Grimmer reciprocity of the CSL and DSC lattices

Conventions. By a lattice L I mean all integer combinations of three linearly independent vectors in three-dimensional space. I put these vectors into the columns of a basis matrix B, so that L = Bℤ³, and write V(L) = |det B| for the volume of a primitive cell. For a crystal, L is the translation subgroup of its space group, centring translations included. Vectors are columns of Cartesian components, typed as triples.

The dual, or reciprocal, lattice L* consists of all g for which g·x is an integer for every x in L; I include no factor 2π. The index [L:L′] is the number of cosets of a subgroup L′ in L. My two crystals have rigid lattices L₁ and L₂ with a common origin, basis matrices B₁ and B₂, and primitive volumes V₁ and V₂.

Problem 1. The dual lattice

Find a basis of L*, its cell volume and its own dual. Show that taking duals reverses inclusions.

Solution. The product g·x is an integer for every x in L if it is an integer for the three basis vectors, and conversely. These three products are the components of Bᵀg, so the condition reads Bᵀg ∈ ℤ³. Writing B⁻ᵀ for the inverse of the transpose, I get

L* = B⁻ᵀℤ³,   V(L*) = 1/V(L),   (L*)* = L.   (1)

The second relation follows from det B⁻ᵀ = 1/det B. The third holds because inverting and transposing twice gives B back. The columns gᵢ of B⁻ᵀ and bⱼ of B satisfy gᵢ·bⱼ = δᵢⱼ, which is how I will recognise a dual basis.

If L′ ⊂ L, a vector that has integer products with all of L has them with all of L′. Hence L* ⊂ L′*.

Problem 2. An index is a ratio of volumes

Let L′ be a lattice contained in L. Express [L:L′] through cell volumes, and compare it with the index between the duals.

Solution. Each basis vector of L′ is an integer combination of those of L, so B′ = BM with a nonsingular integer matrix M. The Smith normal form theorem gives M = U diag(m₁, m₂, m₃) W, where the mᵢ are positive integers and U and W are integer matrices of determinant ±1.

Since U and W have integer inverses, BU is a basis of L and B′W⁻¹ = BU diag(m₁, m₂, m₃) is a basis of L′. In these bases the i-th vector of L′ is mᵢ times the i-th vector of L. I can therefore label a coset by three coordinates taken modulo m₁, m₂ and m₃, which gives m₁m₂m₃ = |det M| cosets. As |det M| = V(L′)/V(L), I have

[L:L′] = V(L′)/V(L) = [L′*:L*].   (2)

For the last equality I applied the first to the pair L* ⊂ L′* and inverted the volumes with (1).

Problem 3. When the two lattices exist

Define the coincidence-site lattice (CSL) and the displacement-shift-complete (DSC) lattice by

C = L₁ ∩ L₂,   D = L₁ + L₂,   (3)

where the sum consists of all x₁ + x₂ with x₁ in L₁ and x₂ in L₂. Show that both are lattices if T = B₁⁻¹B₂ has rational entries, and that C fails to be a lattice otherwise.

Solution. Both sets are groups under addition. If T is rational, so is T⁻¹, and I can choose a positive integer N that makes NT and NT⁻¹ integer matrices. From NB₂ = B₁(NT) and NB₁ = B₂(NT⁻¹) I read off NL₂ ⊂ L₁ and NL₁ ⊂ L₂. It follows that

NL₁ ⊂ C ⊂ L₁,   L₁ ⊂ D ⊂ (1/N)L₁.

In each chain the outer lattices differ by the index N³. Thus C has finite index in L₁, and D has finite index in (1/N)L₁. A subgroup of finite index in a lattice is itself a lattice, which settles the first claim.

Conversely, suppose C is a lattice. By (2) it has a finite index m in L₂. Lagrange's theorem, applied to the quotient group L₂/C, gives mL₂ ⊂ C ⊂ L₁. Then mT is an integer matrix and T is rational.

I call a pair with rational T commensurate and assume this from here on. The duals are then commensurate too, because the matrix that relates their bases is B₁ᵀB₂⁻ᵀ = T⁻ᵀ. By (3), C contains every lattice that lies in both L₁ and L₂, and D lies in every lattice that contains both.

Problem 4. The reciprocity theorem

Find the duals of D and C in terms of L₁* and L₂*.

Solution. I start with D. It contains L₁ and L₂, so by Problem 1 its dual lies in both L₁* and L₂*. For the opposite inclusion I take a vector g that lies in both duals. Then

g·(x₁ + x₂) = g·x₁ + g·x₂

is a sum of two integers for every element of D, so g lies in D*. The two inclusions give

D* = L₁* ∩ L₂*.   (4)

The pair L₁*, L₂* is commensurate, so I may apply (4) to it. With (L*)* = L this yields (L₁* + L₂*)* = L₁ ∩ L₂ = C. The sum L₁* + L₂* is a lattice by Problem 3, so one more dual returns it:

C* = L₁* + L₂*.   (5)

Equations (4) and (5) are Grimmer's reciprocity theorem. The reciprocal of the DSC lattice is the CSL of the reciprocal lattices, and the reciprocal of the CSL is the DSC lattice of the reciprocal lattices. My premise was that L₁ and L₂ are commensurate; I used neither a point symmetry nor equal cell volumes.

Problem 5. The product of the volumes

Define the coincidence indices Σ₁ = [L₁:C] and Σ₂ = [L₂:C]. Find the indices of L₁ and L₂ in D, and from them V(D).

Solution. I map L₂ into the quotient group D/L₁ by sending x₂ to the coset x₂ + L₁. This map respects addition. It is onto, because the coset of any element x₁ + x₂ of D is x₂ + L₁. Its kernel consists of the vectors of L₂ that also lie in L₁, and that is C. The isomorphism theorem gives L₂/C ≅ D/L₁. Counting elements, and repeating the argument with the crystals exchanged, I find

[D:L₁] = [L₂:C] = Σ₂,   [D:L₂] = [L₁:C] = Σ₁.   (6)

By (2) the first relation says V₁/V(D) = V(C)/V₂, or

V(C) V(D) = V₁V₂.   (7)

If V₁ = V₂ = V, as for two lattices related by a rotation, then (2) makes Σ₁ and Σ₂ equal. I call the common value Σ and obtain

V(C) = ΣV,   V(D) = V/Σ,   [D:C] = Σ².   (8)

In reciprocal space, (4), (2) and (6) combine to give

[L₁* : L₁* ∩ L₂*] = [L₁*:D*] = [D:L₁] = Σ₂.

The two coincidence indices thus exchange places under duality, and for equal volumes the reciprocal pair has the same Σ as the direct pair.

To check the exchange I take simple cubic lattices with parallel axes and edges 2ℓ for L₁ and 3ℓ for L₂. Then C has edge 6ℓ, and D has edge ℓ because 3ℓ − 2ℓ = ℓ. The indices are Σ₁ = 3³ and Σ₂ = 2³, and both sides of (7) equal 6³ℓ⁶. The duals have edges 1/(2ℓ) and 1/(3ℓ) and intersect in a cubic lattice of edge 1/ℓ. This is D*, and its index in L₁* is 2³ = Σ₂.

Problem 6. What a DSC vector does

Let both lattices fill space, and keep their points distinguished by colour. Hold L₁ fixed and shift L₂ by t. For which t is the new two-colour pattern a translated copy of the old one, and by how much has it moved?

Solution. The old pattern has a coincidence point at the origin, so a translated copy has one somewhere. At that point x₁ = x₂ + t for some x₁ in L₁ and x₂ in L₂. Therefore t = x₁ − x₂ lies in D.

Conversely, since L₂ contains the negative of each of its vectors, I can write any t in D as x₁ − x₂. A lattice is unchanged by a shift through one of its own vectors, so

t = x₁ − x₂   ⇒   L₂ + t = L₂ + x₁,   L₁ = L₁ + x₁.   (9)

Both colours have moved by x₁. The shifts that reproduce the pattern are therefore the vectors of D and no others.

If t = x₁′ − x₂′ is a second decomposition, then x₁ − x₁′ = x₂ − x₂′ lies in both lattices. Adding one vector of C to both x₁ and x₂ also leaves t unchanged. The displacement x₁ of the pattern is thus defined modulo C.

Problem 7. The Σ5 CSL of a bcc metal

I now take a model body-centred cubic (bcc) contact metal of the tungsten kind, with an assumed lattice parameter a = 0.3 nm. All lengths and volumes below belong to this model. Components refer to the cube axes of crystal 1. Crystal 2 is crystal 1 turned anticlockwise about [001] by the angle θ with cos θ = 4/5 and sin θ = 3/5, so θ = 36.87°:

L₂ = RL₁,   R(x, y, z) = ((4x − 3y)/5, (3x + 4y)/5, z).

Find Σ and a primitive basis of C.

Solution. The points of L₁ are (a/2)(u, v, w), with integers u, v, w that are all even or all odd. As a primitive basis I choose

b₁ = a(1, 0, 0),   b₂ = a(0, 1, 0),   b₃ = (a/2)(1, 1, 1),

so V = a³/2. In this basis the rotated vectors Rb₁, Rb₂, Rb₃ have the coordinates (4/5, 3/5, 0), (−3/5, 4/5, 0) and (−2/5, 1/5, 1). These are the columns of T, so the pair is commensurate.

A point of L₁ lies in L₂ when R⁻¹ carries it into L₁. The inverse rotation leaves w unchanged and gives

u′ = (4u + 3v)/5,   v′ = (−3u + 4v)/5.

Modulo 5 the numerators equal 3(v − 2u) and 4(v − 2u). Hence u′ and v′ are integers if and only if

v ≡ 2u (mod 5).   (10)

Reading 5u′ = 4u + 3v and 5v′ = −3u + 4v modulo 2, I find that u′ has the parity of v and v′ has the parity of u. The centring condition is then met automatically, and (10) selects C from L₁.

The map that sends a point of L₁ to v − 2u modulo 5 respects addition and has kernel C. It gives b₂ the value 2, whose multiples run through all five residues. Therefore Σ = 5. Three vectors of L₁ that satisfy (10) are

c₁ = a(1, 2, 0),   c₂ = a(−2, 1, 0),   c₃ = (a/2)(−1, 3, 1).   (11)

Their determinant is 5a³/2 = ΣV. By (2) the lattice they generate has index 1 in C, so they are a primitive basis. The vectors c₁ and c₂ are perpendicular and equally long, and c₃ = (c₁ + c₂)/2 + (a/2)(0, 0, 1). Thus C is body-centred tetragonal, with conventional edges √5 a, √5 a and a.

Problem 8. The DSC lattice from reciprocity

Construct D for this pair by intersecting the reciprocal lattices.

Solution. I write g = (h, k, l)/a. Its products with b₁, b₂ and b₃ are h, k and (h + k + l)/2. So L₁* consists of the integer triples with h + k + l even, a face-centred cubic lattice of primitive volume 2/a³. A rotation obeys R⁻ᵀ = R, and (1) then gives L₂* = RL₁*.

The algebra that led to (10) now applies to h and k. The components h′ and k′ of the vector rotated by R⁻¹ are integers when k ≡ 2h (mod 5), and h′ + k′ has the parity of h + k. The intersection is therefore fixed by

h + k + l even,   k ≡ 2h (mod 5).

The vector (0, 2, 0)/a of L₁* has k − 2h = 2, so again all five residues occur. The intersection has index five in L₁* and primitive volume 10/a³. The vectors

g₁ = (1, 2, −1)/a,   g₂ = (−2, 1, −1)/a,   g₃ = (0, 0, 2)/a

meet both conditions and have determinant 10/a³. They form a primitive basis of the intersection, which by (4) is D*. Solving gᵢ·dⱼ = δᵢⱼ, I obtain the basis of D:

d₁ = (a/5)(1, 2, 0),   d₂ = (a/5)(−2, 1, 0),   d₃ = (a/10)(−1, 3, 5).   (12)

Here d₃ = (d₁ + d₂)/2 + (a/2)(0, 0, 1), so D is body-centred tetragonal with conventional edges a/√5, a/√5 and a. The determinant of (12) is a³/10 = V/5, in agreement with (8). The product V(C) V(D) = (5a³/2)(a³/10) = a⁶/4 equals V², as (7) requires.

Problem 9. A check from the definitions

Verify (12) without using reciprocity. Then verify (5) for the same pair.

Solution. I first write each dᵢ as a vector of L₁ minus a vector of L₂:

d₁ = a(1, 1, 0) − Rb₁,
d₂ = a(−1, 1, 0) − Rb₂,   (13)
d₃ = a(0, 1, 1) − Rb₃.

The lattice generated by the dᵢ therefore lies in L₁ + L₂. For the opposite inclusion I expand both crystal bases:

b₁ = d₁ − 2d₂,   b₂ = 2d₁ + d₂,   b₃ = d₁ − d₂ + d₃,
Rb₁ = 2d₁ − d₂,   Rb₂ = d₁ + 2d₂,   Rb₃ = d₁ + d₃.

All coefficients are integers, so the dᵢ generate L₁ + L₂. Each of the two coefficient matrices has determinant 5, which confirms (6).

The basis dual to (11) is

f₁ = (1, 2, −5)/(5a) = (1, 1, 0)/a − R(1, 0, 1)/a,
f₂ = (−2, 1, −5)/(5a) = (−1, 1, 0)/a − R(0, 1, 1)/a,
f₃ = (0, 0, 2)/a.

Every triple in the right-hand forms has an even sum, so C* lies in L₁* + L₂*. Since C lies in both crystal lattices, Problem 1 puts both of their duals, and hence their sum, inside C*. This confirms (5).

Problem 10. The shortest DSC vectors

Find the shortest shifts that reproduce the Σ5 pattern, and evaluate the cell volumes of the model.

Solution. For d = n₁d₁ + n₂d₂ + n₃d₃ with integers nᵢ, the tetragonal form of (12) gives

|d|²/a² = [(n₁ + n₃/2)² + (n₂ + n₃/2)²]/5 + n₃²/4.

For n₃ = 0 the two smallest nonzero values are 1/5 and 2/5. For n₃ = ±1 the minimum is 1/10 + 1/4 = 7/20. For |n₃| ≥ 2 the value is at least 1. The shortest vectors are thus ±d₁ and ±d₂, of length

b = a/√5 = 0.134 nm,

and the next length is |d₃| = 0.177 nm.

The shortest vectors have the form (a/5)⟨210⟩. By this enumeration, four of the 24 vectors of that cubic family belong to D, and all four are perpendicular to the rotation axis. The shortest vectors of the crystal itself are (a/2)⟨111⟩, of length 0.260 nm, because a nonzero even triple gives a length of at least a. The ratio of the squared lengths is (1/5)/(3/4) = 4/15.

The primitive volumes are V = 0.0135 nm³ for the crystal, V(C) = ΣV = 0.0675 nm³ for the CSL and V(D) = V/Σ = 0.00270 nm³ for the DSC lattice.

Problem 11. Defects with Burgers vector (a/5)⟨210⟩ in Σ5 boundaries

(a) Find the step that accompanies the Burgers vector d₂ in the tilt boundary on the (120) plane. (b) Find the dislocation spacing in a (001) twist boundary whose angle exceeds θ by δ = 1°.

Solution. (a) The unit normal is ν = (1, 2, 0)/√5. I fill the side ν·x < 0 with crystal 1 and the other side with crystal 2. The reflection in the boundary plane equals RP, where P(x, y, z) = (−y, −x, z) maps L₁ onto itself. The reflection therefore carries L₁ into L₂, and the boundary is a symmetric tilt boundary.

Now I shift crystal 2 by t = x₁ − x₂ and move the dividing plane to ν·x = H, with H = ν·x₁. By (9) this bicrystal is a translated copy of the first. The line on which the two forms of the boundary meet is a defect with step height H. I define its Burgers vector as t, the displacement of crystal 2 relative to crystal 1 on the shifted side.

A point (a/2)(u, v, w) has the height (u + 2v)p, with p = a/(2√5) = 0.0671 nm. For t = d₂, equation (13) gives x₁ = a(−1, 1, 0), of height 2p. I may add any vector of C to x₁, and c₁, c₂, c₃ have the heights 10p, 0 and 5p. The allowed steps are

H = (2 + 5j)p,   j an integer.

None of them vanishes. The two smallest in magnitude are 2p = 0.134 nm towards crystal 2 and 3p = 0.201 nm towards crystal 1. Since ν·d₂ = 0, the shift is parallel to the boundary. When one such defect sweeps across, crystal 2 slides by b = 2p while the boundary moves by H, so the ratio b/H is 1 for the first step and −2/3 for the second.

(b) I turn crystal 1 by −δ/2 and crystal 2 by +δ/2 about the unit vector e along [001]. In the difference of the two rotations the cosine terms cancel. At a point r of the boundary plane the relative displacement is therefore

Δ(r) = 2 sin(δ/2) e × r.

My premise is that this displacement is carried by evenly spaced straight dislocations with Burgers vectors ±d₁ and ±d₂, referred to the Σ5 orientation, with the Σ5 pattern restored between them. I write r = (ξd₁ + ηd₂)/b, so that ξ and η are distances along d₁ and d₂. Using e × d₁ = d₂ and e × d₂ = −d₁, I get

Δ = [2 sin(δ/2)/b] (ξd₂ − ηd₁).

One vector d₂ accumulates each time ξ grows by

s = b/[2 sin(δ/2)] = a/[2√5 sin(δ/2)],

and one vector −d₁ accumulates each time η grows by the same amount. The first set of lines lies at constant ξ and so runs along d₂; the second runs along d₁. Each line is parallel to its Burgers vector and is therefore a screw dislocation.

The twist boundary of the model bcc metal thus holds a square grid of screw dislocations with Burgers vectors (a/5)⟨210⟩, of length 0.134 nm, at a spacing of 7.69 nm.

The excess twist angle δ sets the spacing s, which I plot on logarithmic axes with a = 0.3 nm held fixed. The spacing falls almost exactly as 1/δ and reaches the conventional CSL edge √5 a = 0.671 nm at δ = 11.5°. Only well below this angle, as at the marked δ = 1°, do many cells of the Σ5 pattern fit between neighbouring dislocations.

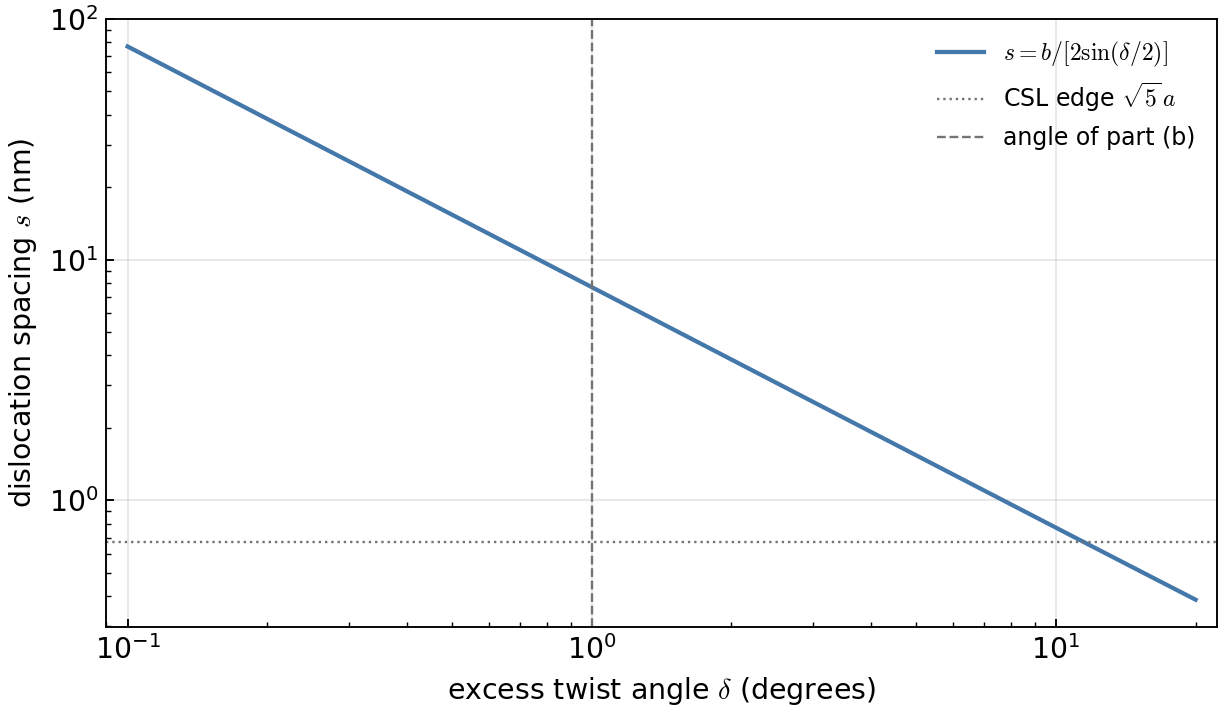

